# Current gain and distributed gate resistance

**Conventions.** Small-signal phasors carry $e^{j\omega t}$, with $\omega=2\pi f>0$. Terminal currents count positive into the device. The source is grounded, port 1 is the gate and port 2 the drain:
$$I_g=y_{11}V_g+y_{12}V_d,\qquad I_d=y_{21}V_g+y_{22}V_d .$$

**Model.** One gate finger has width $W$. The coordinate $z$ runs along it from the feed ($z=0$) to the open end ($z=W$).

- The gate strip has total end-to-end resistance $R$, spread uniformly.
- Source and drain electrodes are equipotentials.
- Each slice $dz$ is a quasi-static transistor carrying the share $dz/W$ of the totals $g_m$, $g_{ds}$, $C_{gs}$, $C_{gd}$, $C_{ds}$. Slices exchange current through the gate strip alone.
- $C=C_{gs}+C_{gd}$ and $\beta=C_{gd}/C$, with $C_{gs}$, $g_m$ and $g_{ds}$ positive and $C_{gd}\ge 0$.

**Abbreviations.**
$$u=\omega RC,\qquad x=\sqrt{ju},\qquad T=\frac{\tanh x}{x}.$$
The root with positive real part is taken. $T$ is even in $x$, so the other root gives the same $T$.

## Problem 1. Voltage along the gate

The drain is ac-shorted ($V_d=0$) and the feed is held at $V_g$. Find the gate voltage $v(z)$ and its mean over the finger.

**Solution.** Let $i(z)$ be the current along the strip. With the drain at ac ground, $C_{gs}$ and $C_{gd}$ both load the gate to ground:
$$\frac{dv}{dz}=-\frac{R}{W}\,i,\qquad \frac{di}{dz}=-\frac{j\omega C}{W}\,v .$$
Eliminate $i$:
$$\frac{d^2v}{dz^2}=\frac{x^2}{W^2}\,v .$$
The boundary conditions are $v(0)=V_g$ and $i(W)=0$, the latter meaning $v'(W)=0$. Hence
$$v(z)=V_g\,\frac{\cosh[x(1-z/W)]}{\cosh x}.$$
The mean is
$$\bar v=\frac1W\int_0^W v\,dz=V_g\,\frac{\sinh x}{x\cosh x}=T\,V_g .$$

## Problem 2. The common factor

Find $y_{11}$, $y_{21}$ and the current gain $h_{21}=I_d/I_g$ at $V_d=0$.

**Solution.** The gate current is the sum of the slice charging currents:
$$I_g=\frac{j\omega C}{W}\int_0^W v\,dz=j\omega C\,\bar v .$$
A slice draws the drain current $(g_m-j\omega C_{gd})\,v\,dz/W$. The minus sign arises because current through $C_{gd}$ flows from gate to drain, and so out of the drain terminal. Therefore
$$y_{11}=j\omega C\,T,\qquad y_{21}=(g_m-j\omega C_{gd})\,T .$$
Both parameters equal their $R=0$ values times the same $T$. The ratio is
$$\boxed{\,h_{21}=\frac{y_{21}}{y_{11}}=\frac{g_m-j\omega C_{gd}}{j\omega C}\,}$$
and $R$ has dropped out.

Check from the feed current: $i(0)=-(W/R)\,v'(0)=V_g\,x\tanh x/R$. Since $x^2=j\omega RC$, this equals $j\omega C\,T\,V_g$.

## Problem 3. Transit frequency, and a strip of uneven resistance

(a) Define $f_T$ by $|h_{21}|=1$ and find it. (b) Let the strip resistance per length be any positive function $r(z)$, with the slices still alike. Does $h_{21}$ change?

**Solution.** (a) Setting $|h_{21}|^2=1$ gives $g_m^2+\omega^2C_{gd}^2=\omega^2C^2$, so
$$f_T=\frac{g_m}{2\pi\sqrt{C^2-C_{gd}^2}}=\frac{g_m}{2\pi C\sqrt{1-\beta^2}} .$$
It contains no $R$.

(b) In each slice the drain current and the gate current are proportional to the same local $v(z)$. Their ratio is
$$\frac{dI_d}{dI_g}=\frac{g_m-j\omega C_{gd}}{j\omega C},$$
the same for every slice. Sums of currents in a fixed ratio keep that ratio, whatever $v(z)$ is. So $h_{21}$ and $f_T$ are unchanged.

The quotient needs $I_g\neq0$. Integrating $d(vi^*)/dz$ from feed to open end gives
$$V_gI_g^*=\int_0^W r|i|^2dz-\frac{j\omega C}{W}\int_0^W|v|^2dz .$$
If $I_g$ vanished, the second integral would vanish too. Then $v=0$ everywhere, against $V_g\ne0$.

## Problem 4. What the resistance does change

Find the input resistance $r_{in}=\mathrm{Re}(1/y_{11})$ with the drain ac-shorted, and its limits for small and large $u$.

**Solution.** From Problem 2,
$$\frac1{y_{11}}=\frac{x\coth x}{j\omega C},\qquad r_{in}=\frac{F}{\omega C},\qquad F=\mathrm{Im}(x\coth x).$$
Write $x=(1+j)t/2$ with $t=\sqrt{2u}$. The hyperbolic addition formulas give
$$x\coth x=\frac t2\;\frac{(\sinh t+\sin t)+j(\sinh t-\sin t)}{\cosh t-\cos t},$$
$$F=\frac t2\;\frac{\sinh t-\sin t}{\cosh t-\cos t}.$$

- Small $u$: $\sinh t-\sin t\to t^3/3$ and $\cosh t-\cos t\to t^2$. Hence $F\to t^2/6=u/3$ and $r_{in}\to R/3$.
- Large $u$: the fraction tends to 1. Hence $F\to\sqrt{u/2}$ and $r_{in}\to\sqrt{R/(2\omega C)}$.

At fixed $|I_g|$ the short-circuit drain current does not depend on $R$. The power that drives it, $\tfrac12|I_g|^2r_{in}$ for peak phasors, does.

## Problem 5. Driving the drain

Find $y_{12}$ and $y_{22}$.

**Solution.** With $V_d\neq0$ the slice gate current is $j\omega(Cv-C_{gd}V_d)\,dz/W$. The line equation becomes
$$\frac{d^2v}{dz^2}=\frac{x^2}{W^2}\,(v-\beta V_d).$$
The shifted voltage $v-\beta V_d$ obeys the equation of Problem 1 and starts from $V_g-\beta V_d$. Its mean is thus
$$\bar v-\beta V_d=T\,(V_g-\beta V_d).$$
Gate current:
$$I_g=j\omega C(\bar v-\beta V_d)=j\omega C\,T\,(V_g-\beta V_d).$$
Drain current:
$$I_d=(g_m-j\omega C_{gd})\,\bar v+[g_{ds}+j\omega(C_{gd}+C_{ds})]\,V_d .$$
Read off the coefficients of $V_d$:
$$y_{12}=-j\omega C_{gd}\,T,$$
$$y_{22}=g_{ds}+j\omega(C_{gd}+C_{ds})+\beta(1-T)(g_m-j\omega C_{gd}).$$
The factor $T$ multiplies $y_{11}$, $y_{21}$ and $y_{12}$. It enters $y_{22}$ differently.

## Problem 6. Power gain

Mason's unilateral gain is the maximum available power gain after a lossless reciprocal embedding has cancelled the reverse transfer:
$$U=\frac{|y_{21}-y_{12}|^2}{4(\mathrm{Re}\,y_{11}\,\mathrm{Re}\,y_{22}-\mathrm{Re}\,y_{12}\,\mathrm{Re}\,y_{21})}.$$
Evaluate it for the finger.

**Solution.** Put $T=a-jb$ with real $a$, $b$. The numerator is simple, because the $C_{gd}$ terms cancel: $y_{21}-y_{12}=g_mT$. The real parts are
$$\mathrm{Re}\,y_{11}=\omega Cb,\qquad \mathrm{Re}\,y_{12}=-\omega\beta Cb,$$
$$\mathrm{Re}\,y_{21}=g_ma-\omega\beta Cb,$$
$$\mathrm{Re}\,y_{22}=g_{ds}+\beta g_m(1-a)+\omega\beta^2Cb .$$
In the bracket of $U$ the terms in $b^2$ cancel, and so do the terms in $ab$:
$$\mathrm{Re}\,y_{11}\,\mathrm{Re}\,y_{22}-\mathrm{Re}\,y_{12}\,\mathrm{Re}\,y_{21}=\omega Cb\,(g_{ds}+\beta g_m).$$
Since $1/T=(a+jb)/|T|^2$, one has $b/|T|^2=\mathrm{Im}(1/T)=F$. Hence
$$\boxed{\,U=\frac{g_m^2}{4\omega C\,(g_{ds}+\beta g_m)\,F}\,}$$
All the dependence on $R$ sits in $F$. By Problem 4, $U$ varies as $1/R$ for small $u$ and as $1/\sqrt R$ for large $u$.

## Problem 7. The power gain falls at every $R$

Show that $U$ decreases strictly as $R$ rises at fixed frequency and fixed slice parameters.

**Solution.** It suffices that $F$ increases with $t=\sqrt{2\omega RC}$. Differentiate:
$$\frac{dF}{dt}=\frac{N}{2(\cosh t-\cos t)^2},$$
$$N=(\sinh t-\sin t)(\cosh t-\cos t)+2t(1-\cosh t\cos t).$$
For $t>0$ the first product is positive. The second term needs three ranges.

1. $0<t<\pi/2$: the derivative of $\cosh t\cos t$ is $\cosh t\cos t\,(\tanh t-\tan t)$. It is negative, since $\tanh t<t<\tan t$. So $\cosh t\cos t<1$ and $N>0$.
2. $\pi/2\le t\le3\pi/2$: here $\cos t\le0$, so $N>0$.
3. $t>3\pi/2$: using $\sin t\le1$ and $\cos t\le1$,
$$N\ge(\cosh t-1)(\sinh t-1-2t).$$
At $t=3\pi/2$ the last bracket is 45.2, which is positive. Its derivative $\cosh t-2$ is positive from there on. So $N>0$.

Thus $F$ rises and $U$ falls over the whole range of $R$, while $h_{21}$ stays fixed.

## Problem 8. A capacitance that spoils the immunity

A feed pad adds a capacitance $C_p$ from gate terminal to source, ahead of the resistive strip. Find $h_{21}$ and compare it with the value at $R=0$.

**Solution.** The pad adds $j\omega C_p$ to $y_{11}$ and leaves $y_{21}$ alone. The common factor no longer cancels:
$$h_{21}'=\frac{h_{21}}{1+\kappa\,x\coth x},\qquad \kappa=\frac{C_p}{C}.$$
Use the partial-fraction series
$$x\coth x=1+2\sum_{n=1}^{\infty}\frac{x^2}{x^2+n^2\pi^2}.$$
With $x^2=ju$ its parts are
$$\mathrm{Re}(x\coth x)=1+2\sum_{n=1}^{\infty}\frac{u^2}{u^2+n^4\pi^4},$$
$$F=2\sum_{n=1}^{\infty}\frac{u\,n^2\pi^2}{u^2+n^4\pi^4}.$$
For $R>0$ the real part exceeds 1, so $|1+\kappa x\coth x|>1+\kappa$. The current gain with pad lies below its $R=0$ value $|h_{21}|/(1+\kappa)$. The immunity therefore belongs to the finger without the pad, at the reference plane where the strip begins.

The second series also bounds $F$. Dropping $u^2$ from its denominators and using $\sum n^{-2}=\pi^2/6$ gives $F<u/3$. Replacing the strip by a series resistor $R/3$ puts $u/3$ in place of $F$, and thus underestimates $U$.

## Problem 9. Wide-finger silicon power transistor at 2 GHz

A model silicon power transistor has identical parallel fingers, each fed from one end with the same gate voltage. Assumed parameters:

- gate strip: sheet resistance 3 Ω per square, length 0.4 µm along the channel;
- per finger width: $C/W=$ 1 pF/mm, $C_{gd}/W=$ 0.03 pF/mm, $g_m/W=$ 40 mS/mm, $g_{ds}/W=$ 1 mS/mm.

(a) Compare fingers of 100, 200 and 400 µm. (b) Test the $R/3$ replacement on the widest. (c) Add an assumed pad capacitance of 50 fF per finger to the widest. (d) Find the greatest finger width for which $U\ge$ 10.

**Solution.** Parallel fingers multiply every $y$ parameter by their number. This number cancels in $h_{21}$ and in $U$, so one finger suffices.

(a) The strip resistance is the sheet resistance times $W$ over the gate length. Since $R$ and $C$ both grow as $W$, $u$ grows as $W^2$. In the ratios $h_{21}$ and $U$ the explicit widths cancel, and $W$ acts through $u$.

| $W$ (µm) | $R$ (kΩ) | $u$ | $\lvert T\rvert$ | $\lvert h_{21}\rvert$ | $U$ | $U$ (dB) |
|---|---|---|---|---|---|---|
| 100 | 0.750 | 0.942 | 0.938 | 3.18 | 46.3 | 16.7 |
| 200 | 1.50 | 3.77 | 0.580 | 3.18 | 12.5 | 11.0 |
| 400 | 3 | 15.1 | 0.256 | 3.18 | 5.21 | 7.17 |

The current gain is the same in all three rows, and so is the transit frequency, $f_T=$ 6.37 GHz. The power gain drops by a factor 8.89 from the narrowest finger to the widest. A measurement of $f_T$ on this model would not tell the three layouts apart.

(b) For the widest finger $F=$ 2.78, whereas $u/3=$ 5.03. The $R/3$ replacement gives $U=$ 2.88 in place of 5.21, an underestimate as Problem 8 requires.

(c) Here $\kappa=$ 0.125. With the pad and no strip resistance, $|h_{21}'|=$ 2.83. With the strip resistance it is 2.29. The loss between these two values comes from $R$ acting together with $C_p$.

(d) Solve the boxed formula of Problem 6 for $F$ at the target gain:
$$F=\frac{g_m^2}{4\omega C(g_{ds}+\beta g_m)\,U}.$$
This requires $F=$ 1.45. $F$ rises strictly from 0 without bound, so there is one root, $t=$ 3.15, and $u=t^2/2=$ 4.96. From $u\propto W^2$ the greatest width is
$$W_{max}=\sqrt{\frac{u}{\omega\,(R/W)(C/W)}},$$
which is 229 µm. A wider finger of this model keeps $h_{21}$ and $f_T$ but misses the power-gain target. Dividing the same total width into more fingers, each no wider than $W_{max}$, meets it.

How do the current gain and the power gain respond as the finger is made wider? The plot shows $|h_{21}|$ and $U$ against $W$ at 2 GHz, without the pad and with the sheet resistance, gate length and per-width parameters held at the values above. The current gain stays level while $U$ falls through the target at $W_{max}=$ 229 µm, and the $R/3$ replacement drops increasingly below the full $U$ as the finger widens.

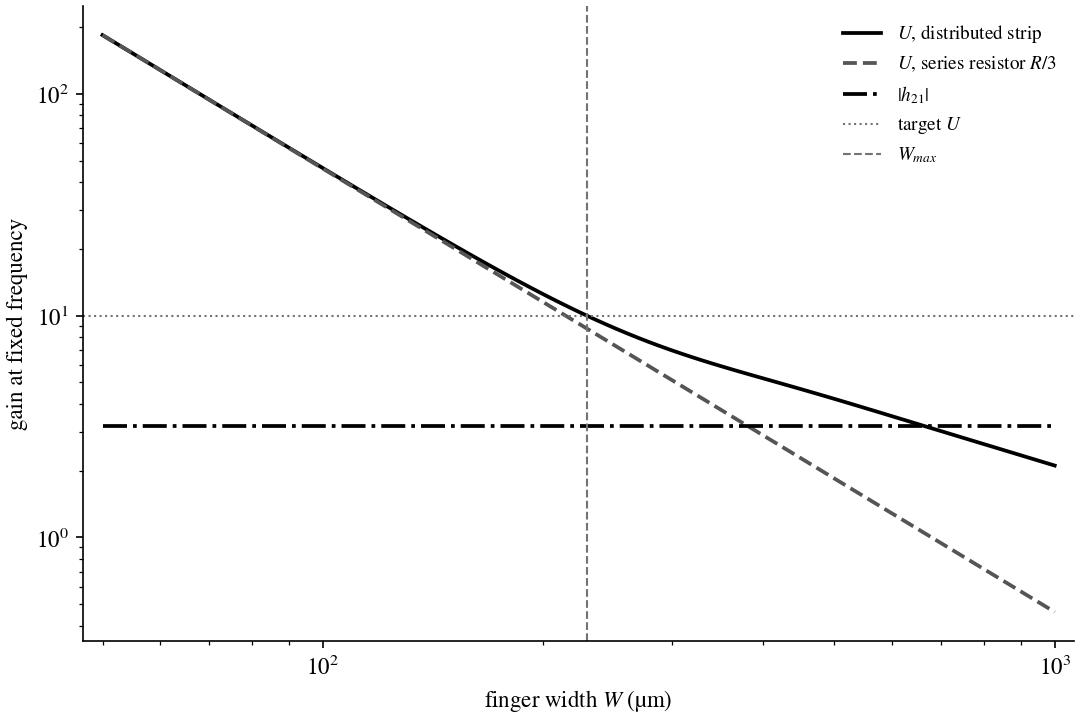

